# The Klein functional at a Kohn–Sham Green's function: the RPA total energy

## Statement

Let the Klein functional be built on the $GW$ approximation, in which the correlation part of the functional $\Phi$ is the sum of ring diagrams,

$$\Phi_c[G]=\tfrac12\,\mathrm{Tr}\big[\ln(1-vP)+vP\big],\qquad P=GG. \tag{1}$$

Evaluated at the Green's function $G_s$ of a Kohn–Sham Hamiltonian and taken to zero temperature, it gives the total energy of the random-phase approximation (RPA):

$$E=T_s+E_{\rm ext}+E_H+E_x+E_c, \tag{2}$$

$$E_c=\frac12\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\mathrm{tr}\Big[\ln\big(1-v\chi_s(i\nu)\big)+v\chi_s(i\nu)\Big]. \tag{3}$$

Here $T_s$, $E_{\rm ext}$, $E_H$ and $E_x$ are the kinetic, external, Hartree and exchange energies of the Kohn–Sham determinant, $v$ is the Coulomb interaction, and $\chi_s$ is the Kohn–Sham density response function. The integral runs over the whole imaginary frequency axis.

For one singlet transition with orbital energy difference $D$ and exchange integral $\kappa$, Eq. (3) becomes

$$E_c=\tfrac12\Big[\sqrt{D(D+4\kappa)}-D-2\kappa\Big]. \tag{4}$$

For the unpolarized electron gas with Wigner–Seitz radius $r_s\to0$, the RPA correlation energy per electron, $e_c=E_c/N$ with $E_c$ from Eq. (3) and $N$ the number of electrons, is

$$e_c=A\ln r_s+B+o(1),\qquad A=\frac{1-\ln2}{\pi^2}, \tag{5}$$

with $A$ = 0.0311 hartree and $B$ = −0.0711 hartree.

## Premises and conventions

The results hold under the following five premises.

**1. Hamiltonian.** Hartree atomic units are used. The electrons have the one-particle Hamiltonian $h_0=-\tfrac12\nabla^2+v_{\rm ext}$ and interact through $v=1/|\mathbf r-\mathbf r'|$. This kernel is spin independent, and it is a nonnegative operator because its Fourier transform $4\pi/q^2$ is positive. The label $x=(\mathbf r,\sigma)$ combines position and spin, and $\mathrm{tr}$ is the trace over $x$.

**2. Green's functions.** At inverse temperature $\beta$ and chemical potential $\mu$, the Green's function is $G(x,x';\tau)=-\langle\mathcal T\psi(x,\tau)\psi^\dagger(x',0)\rangle$, with transform $G(i\omega_n)=\int_0^\beta d\tau\,e^{i\omega_n\tau}G(\tau)$. The fermionic frequencies are $\omega_n=(2n+1)\pi/\beta$ and the bosonic ones are $\nu_m=2\pi m/\beta$. For fermionic quantities $\mathrm{Tr}=\beta^{-1}\sum_n e^{i\omega_n0^+}\mathrm{tr}$, and for bosonic quantities $\mathrm{Tr}=\beta^{-1}\sum_m\mathrm{tr}$. The density matrix is $\gamma(x,x')=G(x,x';0^-)$, the density is $n(x)=\gamma(x,x)$, and $G_0^{-1}=i\omega_n+\mu-h_0$.

**3. The functional.** The Klein functional is defined by

$$\Omega_K[G]=\mathrm{Tr}\ln(-G)-\mathrm{Tr}\big(G_0^{-1}G-1\big)+\Phi[G]. \tag{6}$$

The additive constant of the logarithmic term is fixed by requiring that a level infinitely far above $\mu$ contribute zero. The approximation is the choice $\Phi=\Phi_H+\Phi_x+\Phi_c$, with

$$\Phi_H=\tfrac12\iint dx\,dx'\,n(x)\,v\,n(x'),\qquad \Phi_x=-\tfrac12\iint dx\,dx'\,\gamma(x,x')\,v\,\gamma(x',x), \tag{7}$$

and with $\Phi_c$ from Eq. (1), where $P=GG$ stands for

$$P(x,x';\tau)=G(x,x';\tau)\,G(x',x;-\tau). \tag{8}$$

The expansion of Eq. (1) in $v$ is $-\sum_{k\ge2}\mathrm{Tr}(vP)^k/(2k)$, one ring for each order $k$. The term $+vP$ removes the first order of the logarithm, so that the first order of $\Phi$ is $\Phi_H+\Phi_x$.

**4. The reference system.** The Kohn–Sham Hamiltonian is $h_s=h_0+v_{\rm Hxc}$, where $v_{\rm Hxc}$ is a static, real, local and spin-independent potential. Its orbitals $\varphi_j$ have energies $\varepsilon_j$. With $\xi_j=\varepsilon_j-\mu$,

$$G_s(x,x';i\omega_n)=\sum_j\frac{\varphi_j(x)\varphi_j^*(x')}{i\omega_n-\xi_j}. \tag{9}$$

The occupations are $f_j=f(\xi_j)$, with $f(\xi)=1/(e^{\beta\xi}+1)$, and $N=\sum_jf_j$.

**5. Zero temperature.** The energy is defined as $E=\lim_{\beta\to\infty}(\Omega_K+\mu N)$. The system is either a closed-shell system in a finite box, with $\mu$ inside the Kohn–Sham gap, or the uniform gas, for which the infinite-volume limit is taken first. The sums over orbitals and frequencies are assumed to converge and to commute with the limit $\beta\to\infty$.

## Derivation

### Step 1. The stationary points solve the GW equations

Define the self-energy by $\delta\Phi=\mathrm{Tr}(\Sigma\,\delta G)$. Since $\delta\,\mathrm{Tr}\ln(-G)=\mathrm{Tr}(G^{-1}\delta G)$, the variation of Eq. (6) is

$$\delta\Omega_K=\mathrm{Tr}\Big[\big(G^{-1}-G_0^{-1}+\Sigma\big)\,\delta G\Big]. \tag{10}$$

It vanishes for every $\delta G$ when the Dyson equation $G^{-1}=G_0^{-1}-\Sigma[G]$ holds.

The terms in Eq. (7) give the Hartree potential and the exchange self-energy $-v\gamma$. With the screened interaction $W=(1-vP)^{-1}v$, the variation of Eq. (1) is $\delta\Phi_c=-\tfrac12\mathrm{Tr}[(W-v)\,\delta P]$. Equation (8) has the symmetry $P(x,x';\tau)=P(x',x;-\tau)$, and $W$ inherits it. The variations of the two factors of $G$ in $P$ therefore contribute equally and cancel the factor $\tfrac12$:

$$\Sigma_c(x,x';\tau)=-G(x,x';\tau)\,(W-v)(x,x';\tau). \tag{11}$$

This is the correlation part of the $GW$ self-energy. By Eq. (10), the value of $\Omega_K$ at a trial function differs from its value at a self-consistent $GW$ solution by no term linear in the difference of the two functions. The trial function is now taken to be $G_s$.

### Step 2. The logarithmic term

In the orbital basis $G_s$ is diagonal, so $\mathrm{Tr}\ln(-G_s)=\sum_j\ell(\xi_j)$, where

$$\ell(\xi)=-\frac1\beta\sum_ne^{i\omega_n0^+}\ln(\xi-i\omega_n).$$

Differentiation gives the Matsubara sum for the Fermi function,

$$\ell'(\xi)=\frac1\beta\sum_n\frac{e^{i\omega_n0^+}}{i\omega_n-\xi}=f(\xi).$$

Integrating with the condition $\ell(+\infty)=0$ of premise 3 yields

$$\ell(\xi)=-\frac1\beta\ln\big(1+e^{-\beta\xi}\big)=f\xi+\frac1\beta\big[f\ln f+(1-f)\ln(1-f)\big]. \tag{12}$$

The second form follows from $1-f=1/(1+e^{-\beta\xi})$ and $\beta\xi=\ln[(1-f)/f]$. Summed over orbitals, the square bracket is $-S_s$, where $S_s$ is the entropy of the Kohn–Sham system.

The same Matsubara sum applied to Eq. (9) gives the density matrix $\gamma_s(x,x')=\sum_jf_j\varphi_j(x)\varphi_j^*(x')$, whose diagonal is $n_s$. Define $T_s=\sum_jf_j\langle\varphi_j|-\tfrac12\nabla^2|\varphi_j\rangle$ and $E_{\rm ext}=\int dx\,v_{\rm ext}n_s$. Inserting $\varepsilon_j=\langle\varphi_j|h_s|\varphi_j\rangle$ into $\sum_jf_j\xi_j$ then gives

$$\mathrm{Tr}\ln(-G_s)=T_s+E_{\rm ext}+\int dx\,v_{\rm Hxc}\,n_s-\mu N-\frac{S_s}{\beta}. \tag{13}$$

### Step 3. The Kohn–Sham potential cancels

The two inverse Green's functions differ by a static potential, $G_0^{-1}=G_s^{-1}+v_{\rm Hxc}$. Hence $G_0^{-1}G_s-1=v_{\rm Hxc}G_s$. The frequency sum acts on $G_s$ and turns it into $\gamma_s$:

$$\mathrm{Tr}\big(G_0^{-1}G_s-1\big)=\mathrm{tr}(v_{\rm Hxc}\gamma_s)=\int dx\,v_{\rm Hxc}\,n_s. \tag{14}$$

This term enters Eq. (6) with a minus sign and cancels the third term of Eq. (13). With $\gamma=\gamma_s$, the two expressions in Eq. (7) are by definition the Hartree energy $E_H$ and the exchange energy $E_x$ of the Kohn–Sham orbitals. At any temperature, therefore,

$$\Omega_K[G_s]+\mu N=T_s+E_{\rm ext}+E_H+E_x+\Phi_c[G_s]-\frac{S_s}{\beta}. \tag{15}$$

The potential $v_{\rm Hxc}$ no longer appears explicitly. It acts through the orbitals and their energies.

### Step 4. The product GG is the Kohn–Sham response function

For $0<\tau<\beta$, the orbital components of Eq. (9) are $G_j(\tau)=-(1-f_j)e^{-\xi_j\tau}$ and $G_l(-\tau)=f_l\,e^{\xi_l\tau}$. With the pair densities $\rho_{lj}=\varphi_l^*\varphi_j$, Eq. (8) becomes

$$P(x,x';\tau)=-\sum_{jl}(1-f_j)f_l\,e^{-(\xi_j-\xi_l)\tau}\,\rho_{lj}(x)\rho_{lj}^*(x').$$

The transform to $\nu_m$ is the integral of an exponential. At its upper limit $e^{i\nu_m\beta}=1$ and $(1-f_j)f_l\,e^{-\beta(\xi_j-\xi_l)}=f_j(1-f_l)$. The two limits combine to

$$P(x,x';i\nu_m)=\sum_{jl}\frac{f_l-f_j}{i\nu_m+\varepsilon_l-\varepsilon_j}\,\rho_{lj}(x)\rho_{lj}^*(x'). \tag{16}$$

For $\varepsilon_j=\varepsilon_l$ the integrand is constant in $\tau$ apart from $e^{i\nu_m\tau}$, and the fraction is replaced by $-\beta f_j(1-f_j)\delta_{m0}$. Equation (16) is the Kubo formula for the density response of independent electrons with Hamiltonian $h_s$. Thus $P[G_s]=\chi_s$.

### Step 5. The limit of zero temperature

As $\beta\to\infty$ the occupations become 0 or 1, and $S_s/\beta\to0$. In the finite system the terms $\beta f_j(1-f_j)$ vanish exponentially, because $\mu$ lies in the gap. The spacing $2\pi/\beta$ of the bosonic frequencies shrinks to zero, so that

$$\frac1\beta\sum_{m=-\infty}^{\infty}\;\longrightarrow\;\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}.$$

Then $\Phi_c[G_s]$ becomes Eq. (3), and Eq. (15) becomes Eq. (2).

The sign of $E_c$ follows from the structure of $\chi_s$. Since $h_s$ is real, the orbitals can be chosen real. Each pair of an occupied orbital $l$ and an empty orbital $j$, with $D_{lj}=\varepsilon_j-\varepsilon_l>0$, occurs twice in Eq. (16), with the factors $1/(i\nu-D_{lj})$ and $-1/(i\nu+D_{lj})$. Their sum gives

$$\chi_s(x,x';i\nu)=-\sum_{l}^{\rm occ}\sum_{j}^{\rm empty}\frac{2D_{lj}}{\nu^2+D_{lj}^2}\,\rho_{lj}(x)\rho_{lj}(x'). \tag{17}$$

This operator is even in $\nu$ and negative semidefinite. The nonzero eigenvalues $y_\alpha(\nu)$ of $-v\chi_s$ are those of $-v^{1/2}\chi_sv^{1/2}$ and are therefore positive. In terms of them,

$$E_c=\frac12\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\sum_\alpha g\big(y_\alpha(\nu)\big),\qquad g(y)=\ln(1+y)-y. \tag{18}$$

Because $g(0)=0$ and $g'(y)=-y/(1+y)\le0$ for $y\ge0$, the integrand is real and $E_c\le0$.

### Step 6. Identification with the RPA

Let the interaction be scaled to $\lambda v$, with the ground state nondegenerate and its density held fixed for $0\le\lambda\le1$. The adiabatic-connection fluctuation–dissipation theorem then expresses the correlation energy through the response function $\chi_\lambda$:

$$E_c=-\frac12\int_0^1d\lambda\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\mathrm{tr}\big[v\chi_\lambda(i\nu)-v\chi_s(i\nu)\big]. \tag{19}$$

The RPA is defined by inserting the solution of $\chi_\lambda=\chi_s+\chi_s\lambda v\chi_\lambda$. The eigenvalues of $v\chi_\lambda$ are then $-y_\alpha/(1+\lambda y_\alpha)$, and each contributes

$$-\int_0^1d\lambda\left[y_\alpha-\frac{y_\alpha}{1+\lambda y_\alpha}\right]=\ln(1+y_\alpha)-y_\alpha.$$

Equation (19) thus reduces to Eq. (18). The Klein functional at $G_s$ equals the RPA total energy, which proves the main statement.

## One singlet transition

Let $\chi_s$ contain a single transition, from a doubly occupied spatial orbital to an empty one lying higher by $D$. Let $\rho(\mathbf r)$ be the product of the two real, normalized spatial orbitals, and define

$$\kappa=\iint d^3r\,d^3r'\,\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}.$$

Since $v$ is spin independent, the trace in Eq. (3) involves the response summed over spin, which is the singlet channel. The two spin directions contribute equally to Eq. (17), so this response is $-4D\rho(\mathbf r)\rho(\mathbf r')/(\nu^2+D^2)$. It has rank one, and the single nonzero eigenvalue of $-v\chi_s$ is

$$y=\frac{4\kappa D}{\nu^2+D^2},\qquad 1+y=\frac{\nu^2+\omega_S^2}{\nu^2+D^2},\qquad \omega_S=\sqrt{D(D+4\kappa)}.$$

The two integrals needed are

$$\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\frac{4\kappa D}{\nu^2+D^2}=2\kappa,\qquad \int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,\ln\frac{\nu^2+\omega_S^2}{\nu^2+D^2}=\omega_S-D.$$

The second holds because its left side vanishes at $\omega_S=D$ and has derivative 1 with respect to $\omega_S$. Equation (18) gives $E_c=\tfrac12(\omega_S-D-2\kappa)$, which is Eq. (4). Expansion of the root gives $E_c=-\kappa^2/D+O(\kappa^3/D^2)$. The first order in $\kappa$ cancels, as the ring expansion of $\Phi_c$ requires.

## The electron gas at high density

### Reduction to a double integral

The gas has density $n=3/(4\pi r_s^3)=k_F^3/(3\pi^2)$, so $k_F=(9\pi/4)^{1/3}/r_s$. The electrostatic self-energy of the neutralizing background is included, and it cancels $E_{\rm ext}+E_H$. The potential in $h_s$ is constant, the orbitals are plane waves, and $T_s/N=3k_F^2/10$. Introduce

$$z=\frac{q}{2k_F},\qquad u=\frac{\nu}{qk_F},\qquad s=\frac1{\pi k_F}=\frac{r_s}{\pi(9\pi/4)^{1/3}}.$$

Two Fermi spheres displaced by $q$ share the fraction $1-\tfrac32z+\tfrac12z^3$ of their volume for $z\le1$. Equation (7) therefore gives

$$\frac{E_x}{N}=-\frac12\int_{q<2k_F}\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\Big(1-\tfrac32z+\tfrac12z^3\Big)=-\frac{3k_F}{4\pi}.$$

The response is diagonal in the wave vector $\mathbf q$. In Eq. (16), sum over spin and substitute $\mathbf k\to-\mathbf k-\mathbf q$ in the term containing $f_{\mathbf k+\mathbf q}$. With $\Delta=\mathbf k\cdot\mathbf q+q^2/2$,

$$\chi_s(q,i\nu)=-4\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{\Delta}{\nu^2+\Delta^2}=-\frac{k_F}{\pi^2}\,R(z,u). \tag{20}$$

Slice the Fermi sphere into discs perpendicular to $\mathbf q$, at height $k_Ft$ and with area $\pi k_F^2(1-t^2)$. On each disc $\Delta=qk_F(t+z)$, so for $u>0$

$$\begin{aligned}R(z,u)&=\frac1{4z}\int_{-1}^1dt\,\frac{(1-t^2)(t+z)}{u^2+(t+z)^2}\\&=\frac12+\frac{1-z^2+u^2}{8z}\ln\frac{(1+z)^2+u^2}{(1-z)^2+u^2}-\frac u2\left[\arctan\frac{1+z}{u}+\arctan\frac{1-z}{u}\right].\end{aligned} \tag{21}$$

Its long-wavelength limit is

$$R_0(u)=R(0,u)=1-u\arctan\frac1u=\int_0^1\frac{t^2\,dt}{t^2+u^2}.$$

The eigenvalues of $-v\chi_s$ are $y=(4\pi/q^2)(k_F/\pi^2)R=sR/z^2$. The trace per electron is $n^{-1}\int d^3q/(2\pi)^3$, and negative frequencies contribute as much as positive ones. With $dq=2k_F\,dz$ and $d\nu=2k_F^2z\,du$, Eq. (18) becomes

$$e_c=\frac{12}{\pi^3s^2}\int_0^\infty dz\,z^3\int_0^\infty du\;g\!\left(\frac{sR(z,u)}{z^2}\right). \tag{22}$$

### Separation of the logarithm

Write $e_c=e_L+e_R$. The long-wavelength part $e_L$ is Eq. (22) with $R$ replaced by $R_0$ and with $z$ restricted to $z<1$. The remainder is $e_R$.

Since $|g'(y)|\le y$, one has $|g(y)-g(y')|\le\tfrac12|y^2-y'^2|$. The integrand of $e_R$ is thus bounded by $(6/\pi^3)\,|R^2-\theta(1-z)R_0^2|/z$, where $\theta$ is the unit step function. This bound is independent of $s$. It is integrable, because by Eq. (21) $R$ is bounded, $R-R_0=O\big(z^2/(1+u^2)\big)$ at small $z$, and $R\sim1/[3(z^2+u^2)]$ at large $z^2+u^2$. Dominated convergence, together with $g(y)\sim-y^2/2$ at small $y$, gives

$$\lim_{s\to0}e_R=-\frac{6}{\pi^3}J_2,\qquad J_2=\int_0^\infty\frac{dz}{z}\int_0^\infty du\,\big[R^2-\theta(1-z)R_0^2\big]. \tag{23}$$

In $e_L$ put $a=sR_0(u)$. The substitution $w=z^2$ and an integration by parts give

$$\int_0^1dz\,z^3\,g\!\left(\frac a{z^2}\right)=\frac14\Big[\ln(1+a)-a-a^2\ln(1+1/a)\Big],$$

so that

$$e_L=\frac{3}{\pi^3s^2}\int_0^\infty du\,\Big[\ln(1+a)-a-a^2\ln(1+1/a)\Big]. \tag{24}$$

For small $a$ the bracket is $a^2(\ln a-\tfrac12)+O(a^3)$. Because $0<R_0\le1$, this expansion is uniform in $u$, and

$$e_L=\frac3{\pi^3}\Big[J_0\big(\ln s-\tfrac12\big)+J_1\Big]+O(s), \tag{25}$$

with $J_0=\int_0^\infty R_0^2\,du$ and $J_1=\int_0^\infty R_0^2\ln R_0\,du$.

To find $J_0$, insert the integral form of $R_0$ twice and use

$$\int_0^\infty\frac{du}{(t^2+u^2)(t'^2+u^2)}=\frac{\pi}{2tt'(t+t')}.$$

The result is symmetric in $t$ and $t'$. Taking twice the region $t'<t$, with $t'=wt$,

$$J_0=\frac\pi2\int_0^1\!\!\int_0^1\frac{tt'\,dt\,dt'}{t+t'}=\pi\int_0^1t^2\,dt\int_0^1\frac{w\,dw}{1+w}=\frac\pi3(1-\ln2). \tag{26}$$

Since $s$ is proportional to $r_s$, the sum of Eqs. (23) and (25) has the form of Eq. (5), with

$$A=\frac{3J_0}{\pi^3}=\frac{1-\ln2}{\pi^2},\qquad B=-A\Big[\ln\big(\pi(9\pi/4)^{1/3}\big)+\tfrac12\Big]+\frac{3}{\pi^3}\,(J_1-2J_2). \tag{27}$$

### Numerical illustration

The three integrals have the values $J_0$ = 0.3213, $J_1$ = −0.1769 and $J_2$ = −0.0900. Equation (27) then gives $A$ = 0.03109 hartree and $B$ = −0.0711 hartree. The table lists the energies per electron, in hartree, at three densities. Its last two columns compare the quadrature of Eq. (24) with the limiting form in Eq. (25).

| $r_s$ | $T_s/N$ | $E_x/N$ | $A\ln r_s+B$ | $e_L$, Eq. (24) | $e_L$, Eq. (25) |
|---|---|---|---|---|---|
| 0.1 | 110.5 | −4.582 | -0.1427 | -0.16034 | -0.16011 |
| 0.01 | 1.105 × 10⁴ | −45.82 | -0.2143 | -0.23172 | -0.23170 |
| 0.001 | 1.105 × 10⁶ | −458.2 | -0.2859 | -0.30329 | -0.30329 |

The last two columns approach each other as $r_s$ decreases. Between $r_s$ = 0.01 and $r_s$ = 0.001, the slope of the quadrature values against $\ln r_s$ is 0.03108 hartree, which agrees with $A$ to better than one part in a thousand. In the limit $r_s\to0$, each tenfold reduction of $r_s$ lowers the RPA correlation energy per electron by $A\ln10$ = 0.0716 hartree, or 1.95 eV.

How high must the density be for the logarithm to take over? The plot shows the long-wavelength part $e_L$ against $r_s$: the quadrature of Eq. (24) lies only 2.2 × 10⁻⁴ hartree below the straight line of Eq. (25) at $r_s$ = 0.1, and falls increasingly below it as $r_s$ grows to order one and beyond. The limiting form $A\ln r_s+B$ of the whole correlation energy runs parallel to that line, higher by the limit of the remainder $e_R$, which is $-6J_2/\pi^3$ = 0.0174 hartree.

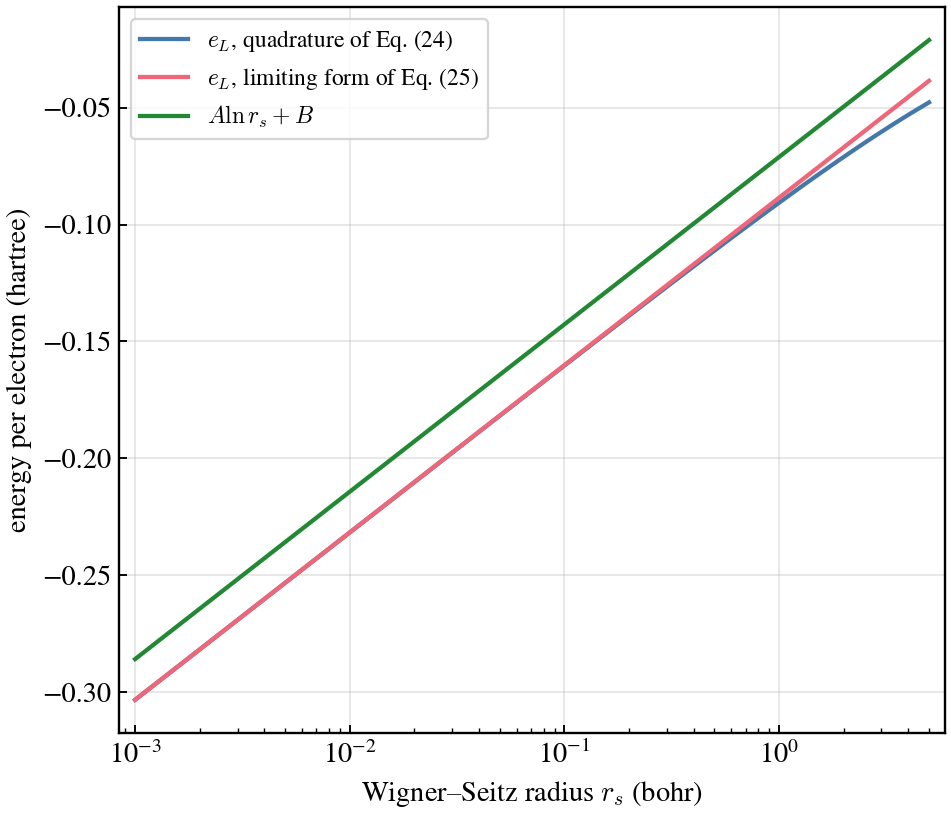

